\section{Residual-resistivity dipole of a single scatterer}

A defect that scatters drifting electrons holds some of them back on its upstream side and leaves a deficit on its downstream side. Screening converts this imbalance into an electrostatic dipole potential. The derivation below finds its sign and its strength from the transport cross-section of the defect.

\subsection{Premises and conventions}

The elementary charge $e$ is positive and an electron carries $-e$. The metal is a degenerate free-electron gas of density $n$, mass $m$, Fermi wave number $k_F$ and Fermi velocity $v_F=\hbar k_F/m$, on a fixed uniform positive background. Its density of states at the Fermi energy $E_F$, per volume and for both spins, is
\begin{equation}
N=\frac{mk_F}{\pi^2\hbar^2}=\frac{3n}{mv_F^2},\qquad k_F^3=3\pi^2 n .
\end{equation}
The electrons drift with velocity $v_d$ along $+z$, so the conventional current of density $j=nev_d$ flows along $-z$. The defect sits at the origin, and $\theta$ is the angle between the position vector $\mathbf r$ and $+z$. The further premises are these.
\begin{enumerate}
\item The defect is a spherically symmetric, elastic scatterer of finite range. Its scattering amplitude $F$ depends on the scattering angle $\alpha$.
\item All quantities are kept to first order in $v_d$.
\item The density is kept to leading order in $1/(k_Fr)$, and terms that oscillate as $2k_Fr$ (Friedel oscillations) are left out of the final potential.
\item Outside the core of the defect, the gas responds to a static potential in the Thomas--Fermi manner.
\item The other scatterers form a background that scatters elastically and isotropically, with mean free path $l=v_F\tau$ and $k_Fl\gg1$. It is described by a Boltzmann equation. Repeated scattering at the same defect after a return from the background is left out.
\end{enumerate}
The symbol $\phi$ denotes the part of the potential that is caused by the defect and is linear in $v_d$. It contains neither the potential of the uniform driving field nor the screened potential that the defect has at zero current.

The transport cross-section at the Fermi energy is
\begin{equation}
S=\int |F(\alpha)|^2(1-\cos\alpha)\,d\Omega .
\label{eq:S}
\end{equation}

\subsection{Occupation of the incident states}

The drifting gas is a Fermi sphere displaced by $m\mathbf v_d/\hbar$. To first order in $v_d$ its occupation is
\begin{equation}
f_{\mathbf k}=f_0(\varepsilon_k)+\delta(\varepsilon_k-E_F)\,\hbar\mathbf k\cdot\mathbf v_d ,
\end{equation}
because $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-E_F)$ in the degenerate gas. On the Fermi surface $\hbar\mathbf k\cdot\mathbf v_d=mv_Fv_d\cos\theta_k$, where $\theta_k$ is the angle between $\mathbf k$ and $+z$. States that move with the drift are thus overfilled and states that move against it are underfilled.

\subsection{Density carried by the scattering states}

Consider first distances $r\ll l$, at which the background does not act between the defect and the point of observation. Each incident wave, normalised to unit density, becomes
\begin{equation}
\psi_{\mathbf k}(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}+F(\alpha)\frac{e^{ikr}}{r},
\qquad \cos\alpha=\hat{\mathbf k}\cdot\hat{\mathbf r} .
\end{equation}
The next term of the scattered wave is smaller by a factor of order $1/(kr)$ and is dropped by premise 3. The density linear in $v_d$ follows by summing $|\psi_{\mathbf k}|^2$ over the second term of the occupation. The incident density, which is 1 for every direction, drops out because $\cos\theta_k$ averages to zero. This leaves
\begin{equation}
\delta n_s(\mathbf r)=Nmv_Fv_d\int\frac{d\Omega_k}{4\pi}\cos\theta_k
\left(|\psi_{\mathbf k}|^2-1\right)_{k=k_F}.
\end{equation}
The bracket depends on $\alpha$ alone. Averaging $\cos\theta_k$ over the azimuth of $\mathbf k$ about $\hat{\mathbf r}$ therefore replaces it by $\cos\theta\cos\alpha$. With $x=\cos\alpha$ and $F$ written as a function of $x$,
\begin{equation}
\delta n_s=Nmv_Fv_d\cos\theta\;\frac12\int_{-1}^{1}x
\left[\frac{|F(x)|^2}{r^2}+\frac2r\,\mathrm{Re}\,F(x)e^{ik_Fr(1-x)}\right]dx .
\label{eq:dens}
\end{equation}

The first term in the bracket is the density of the scattered waves. It contributes
\begin{equation}
\frac{1}{4\pi r^2}\int|F|^2\cos\alpha\,d\Omega .
\label{eq:scattered}
\end{equation}

The second term is the interference between incident and scattered waves. One integration by parts gives
\begin{equation}
\int_{-1}^{1}xF(x)e^{ik_Fr(1-x)}dx
=\frac{i}{k_Fr}\left[F(1)+F(-1)e^{2ik_Fr}\right]+O\!\left(\frac{1}{(k_Fr)^2}\right).
\end{equation}
A second integration by parts shows the order of the remainder, since $F$ is smooth in $x$ for a scatterer of finite range. Taking the real part and dividing by $r$, the interference contributes
\begin{equation}
-\frac{\mathrm{Im}\,F(1)}{k_Fr^2}-\frac{\mathrm{Im}\left[F(-1)e^{2ik_Fr}\right]}{k_Fr^2}.
\end{equation}
The second part comes from backscattering. It is the Friedel oscillation and is left out by premise 3. The first part comes from the forward direction, $x=1$. The optical theorem for an elastic scatterer,
\begin{equation}
\int|F|^2d\Omega=\frac{4\pi}{k_F}\,\mathrm{Im}\,F(1),
\end{equation}
turns it into
\begin{equation}
-\frac{1}{4\pi r^2}\int|F|^2d\Omega .
\end{equation}
This is the shadow of the defect: electrons scattered out of a beam are missing behind it. The sum of the shadow and Eq.~\eqref{eq:scattered} contains the factor $\cos\alpha-1$, so that by Eq.~\eqref{eq:S}
\begin{equation}
\delta n_s(\mathbf r)=-\frac{Nmv_Fv_dS}{4\pi r^2}\cos\theta .
\label{eq:ns}
\end{equation}
The density is raised upstream ($\theta=\pi$) and lowered downstream ($\theta=0$).

\subsection{Distances beyond the mean free path}

The background redirects the electrons that leave the defect. Let $g(\mathbf r,\hat{\mathbf k})$ be the resulting change in occupation at fixed total energy, integrated over energy and normalised so that its average over directions, $\langle g\rangle$, is the density $\delta n_s$. A static potential leaves the total energy of an electron unchanged, and its action on the drift part of the occupation would be of second order in $v_d$. Hence
\begin{equation}
v_F\hat{\mathbf k}\cdot\nabla g+\frac{g-\langle g\rangle}{\tau}
=-B\cos\theta_k\,\delta^3(\mathbf r),\qquad B=Nmv_F^2v_dS .
\label{eq:boltz}
\end{equation}
The source is fixed by the region $r\ll l$. Without collisions, a source $s(\hat{\mathbf k})\delta^3(\mathbf r)$ produces the density $s(\hat{\mathbf r})/(4\pi v_Fr^2)$, and the choice $s=-B\cos\theta_k$ reproduces Eq.~\eqref{eq:ns}.

For a Fourier component proportional to $e^{i\mathbf q\cdot\mathbf r}$, let $\mu=\hat{\mathbf k}\cdot\hat{\mathbf q}$. Solving Eq.~\eqref{eq:boltz} for $g$ gives
\begin{equation}
g_{\mathbf q}=\frac{\langle g\rangle_{\mathbf q}-\tau B\cos\theta_k}{1+iql\mu}.
\end{equation}
The averages over directions that are needed are
\begin{equation}
\left\langle\frac{1}{1+iql\mu}\right\rangle=T,\qquad
\left\langle\frac{\cos\theta_k}{1+iql\mu}\right\rangle
=\frac{q_z}{q}\,\frac{1-T}{iql},\qquad
T=\frac{\arctan(ql)}{ql}.
\end{equation}
The second one follows from the first, because the azimuthal average of $\cos\theta_k$ about $\hat{\mathbf q}$ is $\mu q_z/q$ and $iql\mu/(1+iql\mu)=1-1/(1+iql\mu)$. Averaging $g_{\mathbf q}$ then yields
\begin{equation}
(1-T)\langle g\rangle_{\mathbf q}=-\tau B\,\frac{q_z}{q}\,\frac{1-T}{iql}.
\end{equation}
For $q\neq0$ the factor $1-T$ is positive and cancels. With $l=v_F\tau$,
\begin{equation}
\langle g\rangle_{\mathbf q}=-\frac{B}{v_F}\,\frac{q_z}{iq^2}.
\end{equation}
The mean free path has dropped out. Since $1/q^2$ is the transform of $1/(4\pi r)$, the factor $q_z/(iq^2)$ is the transform of $-\partial_z[1/(4\pi r)]=\cos\theta/(4\pi r^2)$. Equation~\eqref{eq:ns} is recovered, now without the restriction $r\ll l$.

\subsection{Screening}

In a potential $\phi$ an electron has the potential energy $-e\phi$. States are filled to the same total energy, so the local kinetic energy at the Fermi level rises by $e\phi$ and the density by $Ne\phi$. The charge density is $-e(\delta n_s+Ne\phi)$, and Poisson's equation becomes
\begin{equation}
\nabla^2\phi-\frac{\phi}{\lambda^2}=\frac{e\,\delta n_s}{\varepsilon_0},
\qquad \lambda^2=\frac{\varepsilon_0}{e^2N}.
\label{eq:poisson}
\end{equation}
Outside the core, $\delta n_s$ is proportional to $\cos\theta/r^2$, whose Laplacian vanishes for $r>0$. A particular solution of Eq.~\eqref{eq:poisson} is therefore $\phi=-\delta n_s/(eN)$. By the symmetry of the defect, $\phi$ is proportional to $\cos\theta$, and the solution that vanishes at large $r$ is
\begin{equation}
\phi=-\frac{\delta n_s}{eN}+C\,e^{-r/\lambda}\left(\frac1r+\frac{\lambda}{r^2}\right)\cos\theta .
\end{equation}
The constant $C$ depends on the core. Its term decays exponentially, so that for $r\gg\lambda$
\begin{equation}
\boxed{\;\phi(\mathbf r)=\frac{mv_Fv_dS}{4\pi e}\,\frac{\cos\theta}{r^2}\;}
\label{eq:result}
\end{equation}
The density of states has cancelled. The potential is positive on the downstream side, where electrons are missing, and negative on the upstream side, where they are in excess.

\subsection{Relation to the electron wind}

The same cross-section fixes the momentum that the defect takes from the electrons. A beam of flux density $J$ along $\hat{\mathbf k}$ loses momentum at the rate $J\,mv_FS$ along $\hat{\mathbf k}$, because each scattered electron keeps on average the fraction $\cos\alpha$ of its forward momentum and the transverse parts cancel. Summing over the incident directions, the rate along $+z$ is
\begin{equation}
F_w=Nmv_F^2v_d\,mv_FS\int\frac{d\Omega_k}{4\pi}\cos^2\theta_k
=\frac{Nmv_F^2}{3}\,mv_Fv_dS=n\,mv_Fv_dS .
\end{equation}
Equation~\eqref{eq:result} can thus be written as $\phi=F_w\cos\theta/(4\pi ner^2)$: the wind force sets the dipole.

A dilute sheet of such defects in the plane $z=0$, with $N_s$ defects per area, shows the link to resistance. To first order in $N_s$ the potentials add, and the mean potential over a plane at $z>0$ is
\begin{equation}
\bar\phi=N_s\frac{mv_Fv_dS}{4\pi e}\int_0^\infty\frac{z\,2\pi\rho\,d\rho}{(\rho^2+z^2)^{3/2}}
=N_s\frac{mv_Fv_dS}{2e}.
\end{equation}
At $z<0$ it has the opposite sign. Across the sheet the mean potential rises along the drift by
\begin{equation}
\Delta\bar\phi=\frac{N_smv_Fv_dS}{e}=\frac{N_sF_w}{ne}.
\end{equation}
The step pushes the electrons forward with the force $ne\,\Delta\bar\phi$ per area, which equals the momentum $N_sF_w$ that the defects remove per area and time.

\subsection{Illustration: a model of interstitial hydrogen in aluminium}

The host is represented by a free-electron gas with an assumed density of 180 nm$^{-3}$ and an assumed background mean free path of 20 nm. The hydrogen interstitial is represented by a spherical scatterer with an assumed transport cross-section of 0.03 nm$^2$. The results belong to this model. The current density is 2 × 10⁶ A/cm$^2$, and the potential is sought on the drift axis at $r=$ 1 nm.

The density gives $k_F=(3\pi^2n)^{1/3}=$ 17.5 nm$^{-1}$ and $v_F=\hbar k_F/m=$ 2.02 × 10⁶ m/s, with $m$ the free-electron mass. The drift velocity is $v_d=j/(ne)=$ 0.694 m/s. The screening length is $\lambda=$ 0.0488 nm, so $r/\lambda=$ 20.5. With $k_Fr=$ 17.5 and $k_Fl=$ 349, the chosen point meets the conditions on distance and the background meets premise 5.

Equation~\eqref{eq:result} then gives, downstream of the defect,
\begin{equation}
\phi(r,\theta=0)=\frac{mv_Fv_dS}{4\pi er^2},
\end{equation}
which is 19.0 nV. At the same distance upstream the potential is the negative of this value, and the difference between the two points is 38.1 nV, with the downstream point at the higher potential.

How does the potential vary along a line that passes beside the defect, parallel to the drift? The figure shows $\phi$ from Eq.~\eqref{eq:result} on two such lines, at distances $\rho=$ 1 nm and 2 nm from the drift axis, with $n=$ 180 nm$^{-3}$, $S=$ 0.03 nm$^2$ and $j=$ 2 × 10⁶ A/cm$^2$ held fixed. On both lines the potential is negative upstream ($z<0$), passes through zero beside the defect and is positive downstream, and on the more distant line its extrema are weaker and farther apart.

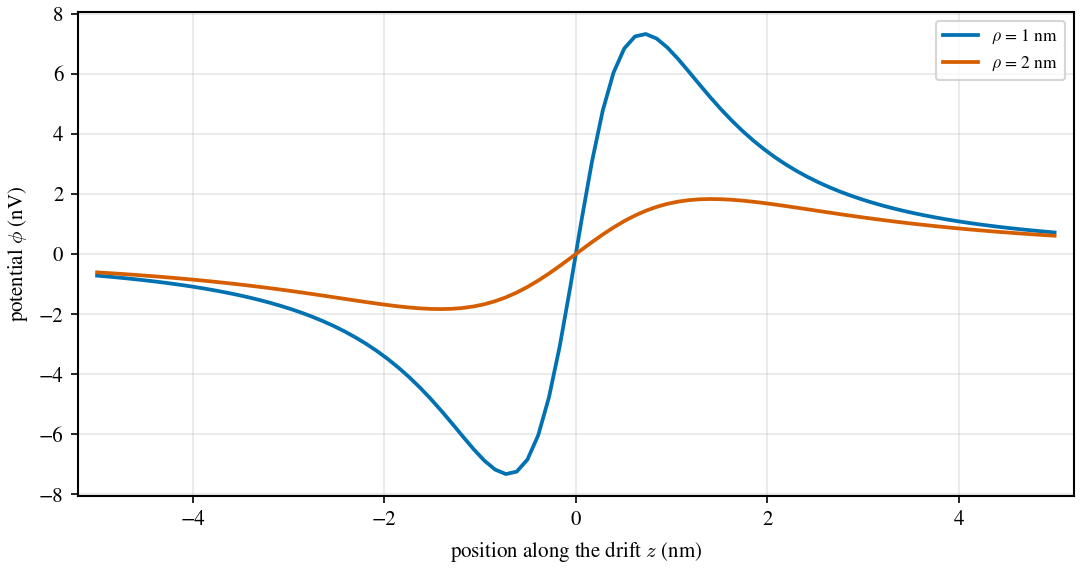

